# Bond disorder and the apparent parameters of the E model

## Problem

A model film representing amorphous HfO₂ is held at a field $E$ = 4 MV/cm and a temperature of 85 °C, that is $T$ = 358.15 K. Its bonds break according to the E model, in which the activation barrier falls linearly with the field, and they differ from one another in enthalpy and in dipole. Three premises define the film.

**Rate law.** A bond with zero-field activation enthalpy $h$ and effective dipole $\mu$ has the barrier $u=h-\mu E$. It breaks irreversibly, independently of the other bonds, with the first-order rate constant

$$k=k_0\,e^{-\beta(h-\mu E)},\qquad \beta=\frac{1}{k_BT}.\tag{1}$$

Here $E\ge 0$ is the voltage across the film divided by its thickness. The dipole is defined so that $\mu E$ is the lowering of the barrier, and it therefore includes the local-field factor and the orientation of the bond. The prefactor $k_0$ is the same for all bonds and does not depend on $E$ or $T$. Equation (1) is applied for either sign of $u$.

**Disorder.** The quantities $h$ and $\mu$ are independent Gaussian variables with means $H$ and $p$ and standard deviations $s_H$ and $s_p$. These four parameters do not depend on $E$ or $T$, and each bond keeps its values of $h$ and $\mu$ until it breaks. Angle brackets denote the average over this distribution.

**Breakdown.** All bonds are intact at $t=0$, and $E$ and $T$ stay constant. The bonds are numerous enough for the broken fraction to be identified with its average. The film breaks down at the time $t_{BD}$ at which this fraction reaches a value $f$.

All values in the following table are assumed, so the results belong to the model and not to the material. Dipoles are given in eÅ, the elementary charge times one ångström.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Prefactor | $k_0$ | 10¹³ s⁻¹ |
| Mean activation enthalpy | $H$ | 2.3 eV |
| Spread of the enthalpy | $s_H$ | 0.05 eV |
| Mean effective dipole | $p$ | 10 eÅ |
| Spread of the dipole | $s_p$ | 1 eÅ |
| Broken fraction at breakdown | $f$ | 0.0001 |

The apparent activation energy and the field acceleration factor are defined from the mean rate, with natural logarithms:

$$E_a=-\left(\frac{\partial\ln\langle k\rangle}{\partial\beta}\right)_E,\qquad \gamma=\left(\frac{\partial\ln\langle k\rangle}{\partial E}\right)_T.\tag{2}$$

A single-barrier E model has three constants $k^*$, $H^*$ and $p^*$:

$$k_{\rm fit}=k^*e^{-\beta(H^*-p^*E)}.\tag{3}$$

It is called matched at a given temperature and field if $\ln k_{\rm fit}$ has there the same value and the same two first derivatives as $\ln\langle k\rangle$. Its constants are then the apparent prefactor, enthalpy and dipole at that condition.

**(a)** Find the mean rate and compare it with the rate in a uniform film, for which $s_H=s_p=0$.

**(b)** Find $E_a$, $\gamma$ and the three apparent parameters.

**(c)** Determine which bonds carry the mean rate, and the share that comes from negative barriers.

**(d)** Find the breakdown time and its activation energy. Repeat the calculation for a larger assumed fraction, $f$ = 0.1.

**(e)** A single-barrier model is matched at a stress condition of $E_1$ = 7 MV/cm and 125 °C. Find the error that it makes when projected to the operating condition.

## Result

Under the three premises the mean rate obeys

$$\ln\frac{\langle k\rangle}{k_0}=-\frac{H-pE}{k_BT}+\frac{s_H^2+E^2s_p^2}{2k_B^2T^2}.\tag{4}$$

The apparent activation energy and the field acceleration factor are

$$E_a=H-pE-\frac{s_H^2+E^2s_p^2}{k_BT},\qquad \gamma=\frac{p}{k_BT}+\frac{E\,s_p^2}{k_B^2T^2}.\tag{5}$$

With the abbreviations $U=H-pE$, $s^2=s_H^2+E^2s_p^2$ and $\sigma=\beta s$, the apparent parameters are

$$H^*=H-\beta s_H^2,\qquad p^*=p+\beta E s_p^2,\qquad k^*=k_0\,e^{-\sigma^2/2}.\tag{6}$$

Let $t_0=f/\langle k\rangle$ and $M=e^{\sigma^2}$. Provided that $2Mf\le 1$, the breakdown time lies in the interval

$$1\le\frac{t_{BD}}{t_0}\le\frac{2}{1+\sqrt{1-2Mf}}.\tag{7}$$

A single-barrier model matched at $(\beta_1,E_1)$ and evaluated at $(\beta,E)$ falls short of the mean rate according to

$$\ln\frac{\langle k\rangle}{k_{\rm fit}}=\frac{s_H^2(\beta-\beta_1)^2+s_p^2(\beta E-\beta_1E_1)^2}{2}.\tag{8}$$

For the model film at the operating condition, the mean rate is 1.58 × 10⁻¹³ s⁻¹, which is 8.60 times the rate of the uniform film. The apparent activation energy is 1.767 eV, against a mean barrier of 1.900 eV, and $\gamma$ = 3.66 cm/MV. Breakdown occurs after 6.35 × 10⁸ s. The projection from the stress condition underestimates the mean rate by a factor of 1.34.

## Solution

### The Gaussian average

Let $g(x;m,w)=(2\pi w^2)^{-1/2}\exp[-(x-m)^2/2w^2]$ be the Gaussian density with mean $m$ and standard deviation $w$. For any real constant $a$, completing the square gives

$$ax-\frac{(x-m)^2}{2w^2}=am+\frac{a^2w^2}{2}-\frac{(x-m-aw^2)^2}{2w^2}.$$

Exponentiating this identity and multiplying by the normalising factor yields

$$e^{ax}\,g(x;m,w)=e^{am+a^2w^2/2}\;g(x;m+aw^2,w).\tag{9}$$

An exponential weight thus shifts the mean of a Gaussian by $aw^2$ and leaves its width unchanged. The density on the right integrates to one, so the average of $e^{ax}$ is $\exp(am+a^2w^2/2)$.

By (1), the $n$th power of the rate is $k^n=k_0^n\,e^{-n\beta h}\,e^{n\beta E\mu}$. Since $h$ and $\mu$ are independent, the average of the product is the product of the averages. We apply (9) with $a=-n\beta$ to the enthalpy and with $a=n\beta E$ to the dipole:

$$\langle k^n\rangle=k_0^n\,e^{-n\beta H+n^2\beta^2s_H^2/2}\;e^{n\beta Ep+n^2\beta^2E^2s_p^2/2}=k_0^n\,e^{-n\beta U+n^2\sigma^2/2}.\tag{10}$$

The case $n=1$ proves (4). The case $n=2$ gives $\langle k^2\rangle/\langle k\rangle^2=e^{\sigma^2}=M$. As a linear combination of independent Gaussian variables, the barrier $u$ is itself Gaussian, with mean $U$ and standard deviation $s$. The number $\sigma$ is therefore the spread of the barrier in units of the thermal energy.

### (a) Mean rate

The thermal energy is

$k_BT$ = (8.617 × 10⁻⁵ eV/K)(358.15 K) = 0.03086 eV.

A dipole of 1 eÅ in a field of 1 MV/cm has the energy 0.01 eV. In units suited to the field, the dipoles are therefore $p$ = 0.100 eV cm/MV and $s_p$ = 0.0100 eV cm/MV. At the operating field they give $pE$ = 0.400 eV and $Es_p$ = 0.0400 eV. The mean and the variance of the barrier follow:

$U$ = 2.3 eV − 0.400 eV = 1.900 eV,

$s^2$ = (0.05 eV)² + (0.0400 eV)² = 0.00410 eV².

Hence $s$ = 0.0640 eV. Division by the thermal energy gives the pure numbers $\beta U$ = 61.56 and $\sigma$ = 2.075. The uniform film has the rate

$k_U=k_0e^{-\beta U}$ = (10¹³ s⁻¹) exp(−61.56) = 1.84 × 10⁻¹⁴ s⁻¹.

Because $k$ decreases monotonically with $u$, and $U$ is the median of $u$, this is also the median rate of the disordered film. The mean rate is

$\langle k\rangle=k_U\,e^{\sigma^2/2}$ = (1.84 × 10⁻¹⁴ s⁻¹) exp(2.152) = **1.58 × 10⁻¹³ s⁻¹**.

The enhancement of 8.60 is the product of a factor $e^{\beta^2s_H^2/2}$ = 3.71 from the enthalpies and a factor $e^{\beta^2E^2s_p^2/2}$ = 2.32 from the dipoles. The first factor is independent of the field, and the second grows with it.

### (b) Apparent parameters

In terms of $\beta$, equation (4) reads

$$\ln\frac{\langle k\rangle}{k_0}=-\beta(H-pE)+\frac{\beta^2}{2}\left(s_H^2+E^2s_p^2\right).$$

Its derivative with respect to $\beta$ at fixed $E$ is $-U+\beta s^2$, and its derivative with respect to $E$ at fixed $\beta$ is $\beta p+\beta^2Es_p^2$. With the definitions (2), these are the two formulas (5). Their values are

$E_a$ = 1.900 eV − (0.00410 eV²)/(0.03086 eV) = **1.767 eV**,

$\gamma$ = (0.100 eV cm/MV)/(0.03086 eV) + (4 MV/cm)(0.0100 eV cm/MV)²/(0.03086 eV)² = 3.24 cm/MV + 0.42 cm/MV = **3.66 cm/MV**.

The first term of each is the value for the uniform film. Disorder lowers the activation energy and raises the field acceleration factor.

To match (3), we equate the two slopes and the value:

$$\beta p^*=\gamma,\qquad H^*-p^*E=E_a,\qquad \ln k^*=\ln\langle k\rangle+\beta E_a.$$

The first condition gives $p^*=p+\beta Es_p^2$. In the second, $H^*=E_a+p^*E$, the terms $pE$ and $\beta E^2s_p^2$ cancel and leave $H^*=H-\beta s_H^2$. The third gives

$$\ln\frac{k^*}{k_0}=\left(-\beta U+\frac{\sigma^2}{2}\right)+\left(\beta U-\sigma^2\right)=-\frac{\sigma^2}{2}.$$

This proves (6). At the operating condition,

$H^*$ = 2.3 eV − 0.0810 eV = **2.219 eV**,

$p^*$ = 10 eÅ + 1.30 eÅ = **11.30 eÅ**,

$k^*$ = (10¹³ s⁻¹)/8.60 = **1.16 × 10¹² s⁻¹**.

The barrier that reproduces the mean rate with the original prefactor $k_0$ is, by (4), $U-\beta s^2/2$ = 1.834 eV. It lies halfway between $U$ and $E_a$, because differentiating the term in $\beta^2$ doubles its weight. Combining $E_a$ with $k_0$ instead of $k^*$ would therefore overestimate the mean rate by the factor $e^{\sigma^2/2}$.

The apparent activation energy itself changes with temperature and field. From (5),

$$\frac{\partial E_a}{\partial T}=\frac{s^2}{k_BT^2},\qquad p_a\equiv-\frac{\partial E_a}{\partial E}=p+2\beta Es_p^2.$$

The values are 0.371 meV/K and $p_a$ = 12.59 eÅ. In a uniform film the dipole $p_a$ read from the activation energy and the dipole $p^*$ read from the field acceleration both equal $p$. In the disordered film they differ by $\beta Es_p^2$, so for $E>0$ the pair determines the mean and the spread of the dipole:

$$p=2p^*-p_a,\qquad s_p^2=\frac{p_a-p^*}{\beta E}.$$

### (c) The bonds that carry the rate

Bonds with given $h$ and $\mu$ contribute to the mean rate in proportion to their number times their rate. The normalised density of these contributions follows from applying (9) to each variable:

$$\frac{k}{\langle k\rangle}\,g(h;H,s_H)\,g(\mu;p,s_p)=g(h;H-\beta s_H^2,s_H)\;g(\mu;p+\beta Es_p^2,s_p).\tag{11}$$

The shifted means are $H^*$ and $p^*$. The apparent enthalpy and dipole are thus the averages of $h$ and $\mu$ over the bonds that are breaking at the start of the stress. Under the weight (11) the barrier is Gaussian with standard deviation $s$ and mean

$$\frac{\langle uk\rangle}{\langle k\rangle}=H^*-p^*E=U-\sigma s=E_a.\tag{12}$$

Half of the mean rate consequently comes from bonds with $u<E_a$. This threshold lies $\sigma$ standard deviations below the mean barrier of all bonds, so the bonds beneath it make up the fraction $\tfrac12\operatorname{erfc}(\sigma/\sqrt2)$ = **1.90 %** of the population.

By the same weighted distribution, the share of the mean rate that comes from negative barriers is

$$Q=\tfrac12\operatorname{erfc}\!\left(\frac{E_a}{\sqrt2\,s}\right).$$

Here $E_a/s$ = (1.767 eV)/(0.0640 eV) = 27.6, and $Q$ = **6 × 10⁻¹⁶⁸**. Capping the rate of those bonds at $k_0$ would remove part of their contribution, and would thus lower $\langle k\rangle$ by a relative amount smaller than $Q$.

### (d) Breakdown time

A bond with rate constant $k$ survives to time $t$ with probability $e^{-kt}$. The broken fraction is therefore

$$\phi(t)=\left\langle 1-e^{-kt}\right\rangle.\tag{13}$$

It increases monotonically from zero with initial slope $\langle k\rangle$, and $t_0=f/\langle k\rangle$ is the time at which the initial tangent reaches $f$.

Integrating the inequalities $1-y\le e^{-y}\le1$ from $y=0$ to $y=kt$ gives $kt-(kt)^2/2\le1-e^{-kt}\le kt$. We average these over the bonds, introduce the dimensionless time $\tau=\langle k\rangle t$, and use the second moment from (10):

$$\tau-\frac{M\tau^2}{2}\le\phi\le\tau.$$

The right-hand inequality shows that $\phi(t_0)\le f$, so $t_{BD}\ge t_0$ for any $f$. If $2Mf\le1$, the left-hand side reaches $f$ at the smaller root of a quadratic equation,

$$\tau_+=\frac{1-\sqrt{1-2Mf}}{M}=\frac{2f}{1+\sqrt{1-2Mf}}.$$

At that time $\phi\ge f$, so breakdown occurs no later than $\tau_+/\langle k\rangle$. This proves (7).

For the model film $M$ = 74.0 and $2Mf$ = 0.0148, so the condition is met. The lower bound is

$t_0$ = 0.0001/(1.58 × 10⁻¹³ s⁻¹) = 6.33 × 10⁸ s,

and the upper bound is 1.0037 times as long.

To locate $t_{BD}$ within this interval, we introduce the standard Gaussian variable $z=(U-u)/s$, for which $k=\langle k\rangle\,e^{\sigma z-\sigma^2/2}$. The condition $\phi=f$ becomes

$$\int_{-\infty}^{\infty}\frac{e^{-z^2/2}}{\sqrt{2\pi}}\left[1-\exp\!\left(-\tau\,e^{\sigma z-\sigma^2/2}\right)\right]dz=f.\tag{14}$$

Solving (14) numerically for $\tau$ gives $t_{BD}/t_0=\tau/f$ = 1.0034. Thus $t_{BD}$ = **6.35 × 10⁸ s**, or 20.1 years with a year of 3.156 × 10⁷ s. The uniform film would last $-\ln(1-f)/k_U$ = 5.45 × 10⁹ s, or 173 years.

The activation energy of the breakdown time is defined as $E_{BD}=\partial\ln t_{BD}/\partial\beta$ at fixed $E$ and $f$. Since $\partial k/\partial\beta=-uk$, equation (13) has the derivatives

$$\frac{\partial\phi}{\partial\ln t}=t\left\langle k\,e^{-kt}\right\rangle,\qquad \frac{\partial\phi}{\partial\beta}=-t\left\langle uk\,e^{-kt}\right\rangle.$$

Holding $\phi=f$ then requires

$$E_{BD}=\frac{\left\langle uk\,e^{-kt_{BD}}\right\rangle}{\left\langle k\,e^{-kt_{BD}}\right\rangle}.\tag{15}$$

This is the average (12) with the survival probability as an additional weight. That probability increases with $u$, because bonds with low barriers are used up first, and so $E_{BD}>E_a$. Numerical integration over $z$ gives $E_{BD}$ = **1.768 eV**, which exceeds $E_a$ by 0.81 meV.

For the larger fraction $f$ = 0.1, the product $2Mf$ is 14.8, which violates the condition for the upper bound in (7). Equations (14) and (15) do not use that condition. They give $t_{BD}/t_0$ = 2.11, hence $t_{BD}$ = 1.33 × 10¹² s, and $E_{BD}$ = 1.830 eV. This activation energy lies between $E_a$ and $U$: the depletion of the weak bonds has undone part of the lowering caused by disorder.

### (e) Projection from the stress condition

Let the subscript 1 denote values at the stress condition, where $T_1$ = 398.15 K. Equations (4) to (6) give the following values.

| Quantity | Operating condition | Stress condition |
|---|---|---|
| $k_BT$ (eV) | 0.03086 | 0.03431 |
| $U$ (eV) | 1.900 | 1.600 |
| $s$ (eV) | 0.0640 | 0.0860 |
| $\langle k\rangle$ (s⁻¹) | 1.58 × 10⁻¹³ | 1.29 × 10⁻⁶ |
| $E_a$ (eV) | 1.767 | 1.384 |
| $H^*$ (eV) | 2.219 | 2.227 |
| $p^*$ (eÅ) | 11.30 | 12.04 |
| $k^*$ (s⁻¹) | 1.16 × 10¹² | 4.31 × 10¹¹ |

The projection keeps $k_1^*$, $H_1^*$ and $p_1^*$ fixed and evaluates (3) at $(\beta,E)$. Inserting (6) gives

$$\ln\frac{k_{\rm fit}}{k_0}=-\frac{\beta_1^2}{2}\left(s_H^2+E_1^2s_p^2\right)-\beta\left(H-\beta_1s_H^2\right)+\beta E\left(p+\beta_1E_1s_p^2\right).$$

When this is subtracted from (4), the terms in $H$ and $p$ cancel, leaving

$$\ln\frac{\langle k\rangle}{k_{\rm fit}}=\frac{s_H^2}{2}\left(\beta^2-2\beta\beta_1+\beta_1^2\right)+\frac{s_p^2}{2}\left(\beta^2E^2-2\beta E\,\beta_1E_1+\beta_1^2E_1^2\right).$$

Both brackets are perfect squares, which proves (8). With both spreads nonzero, the matched model therefore underestimates the mean rate at every condition other than the one at which it was matched.

The mean rate curves upward with the field on a logarithmic scale, while the matched model follows a straight line that stays below it. Both are plotted relative to the rate $k_U$ of the uniform film at 85 °C, with the model matched at 7 MV/cm and 125 °C. They nearly touch at $E$ = 6.30 MV/cm, where $\beta E=\beta_1E_1$ and only the enthalpy term of (8) remains, and they separate on either side.

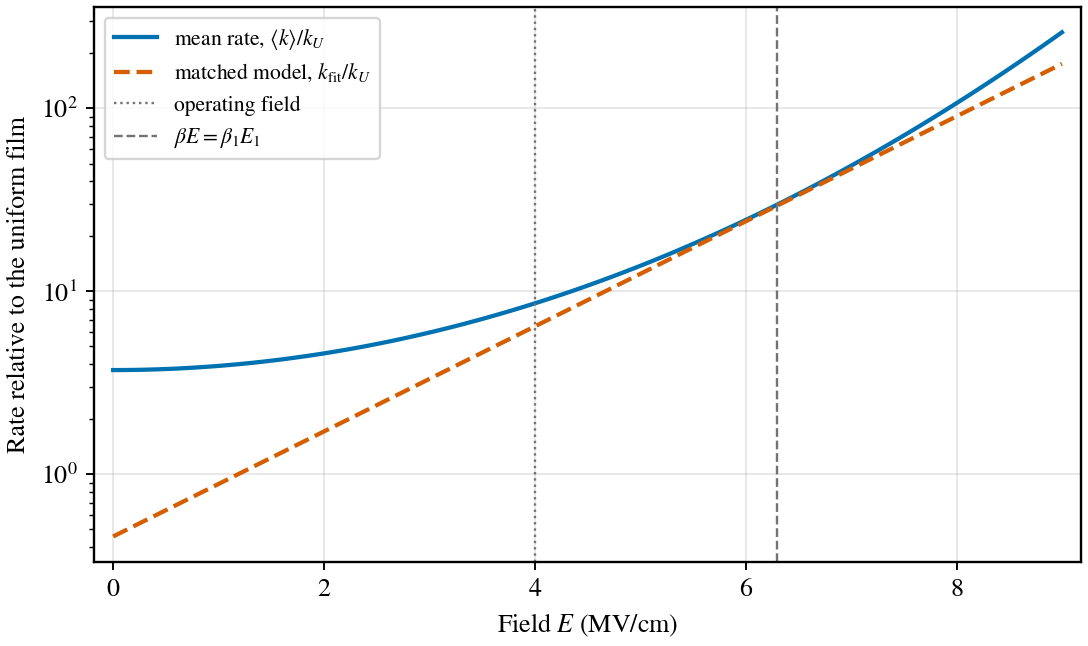

At the operating field the projected barrier is $H_1^*-p_1^*E$ = 1.7455 eV, and the projected rate is

$k_{\rm fit}$ = (4.31 × 10¹¹ s⁻¹) exp(−1.7455 eV/0.030863 eV) = 1.18 × 10⁻¹³ s⁻¹.

In (8) the enthalpy term is 0.0132 and the dipole term is 0.277. The exponential of their sum is $\langle k\rangle/k_{\rm fit}$ = **1.34**, in agreement with the ratio of the two rates. For $f$ = 0.0001 the projected lifetime $f/k_{\rm fit}$ is 26.8 years, longer than the 20.1 years found in part (d).

The dipole term is the larger of the two, and it vanishes when $\beta_1E_1=\beta E$, that is, when the stress field is raised in proportion to the absolute temperature. At 125 °C this requires $E_1=ET_1/T$ = 4.45 MV/cm. A model matched at that field retains the enthalpy term alone and underestimates the operating rate by a factor of 1.013.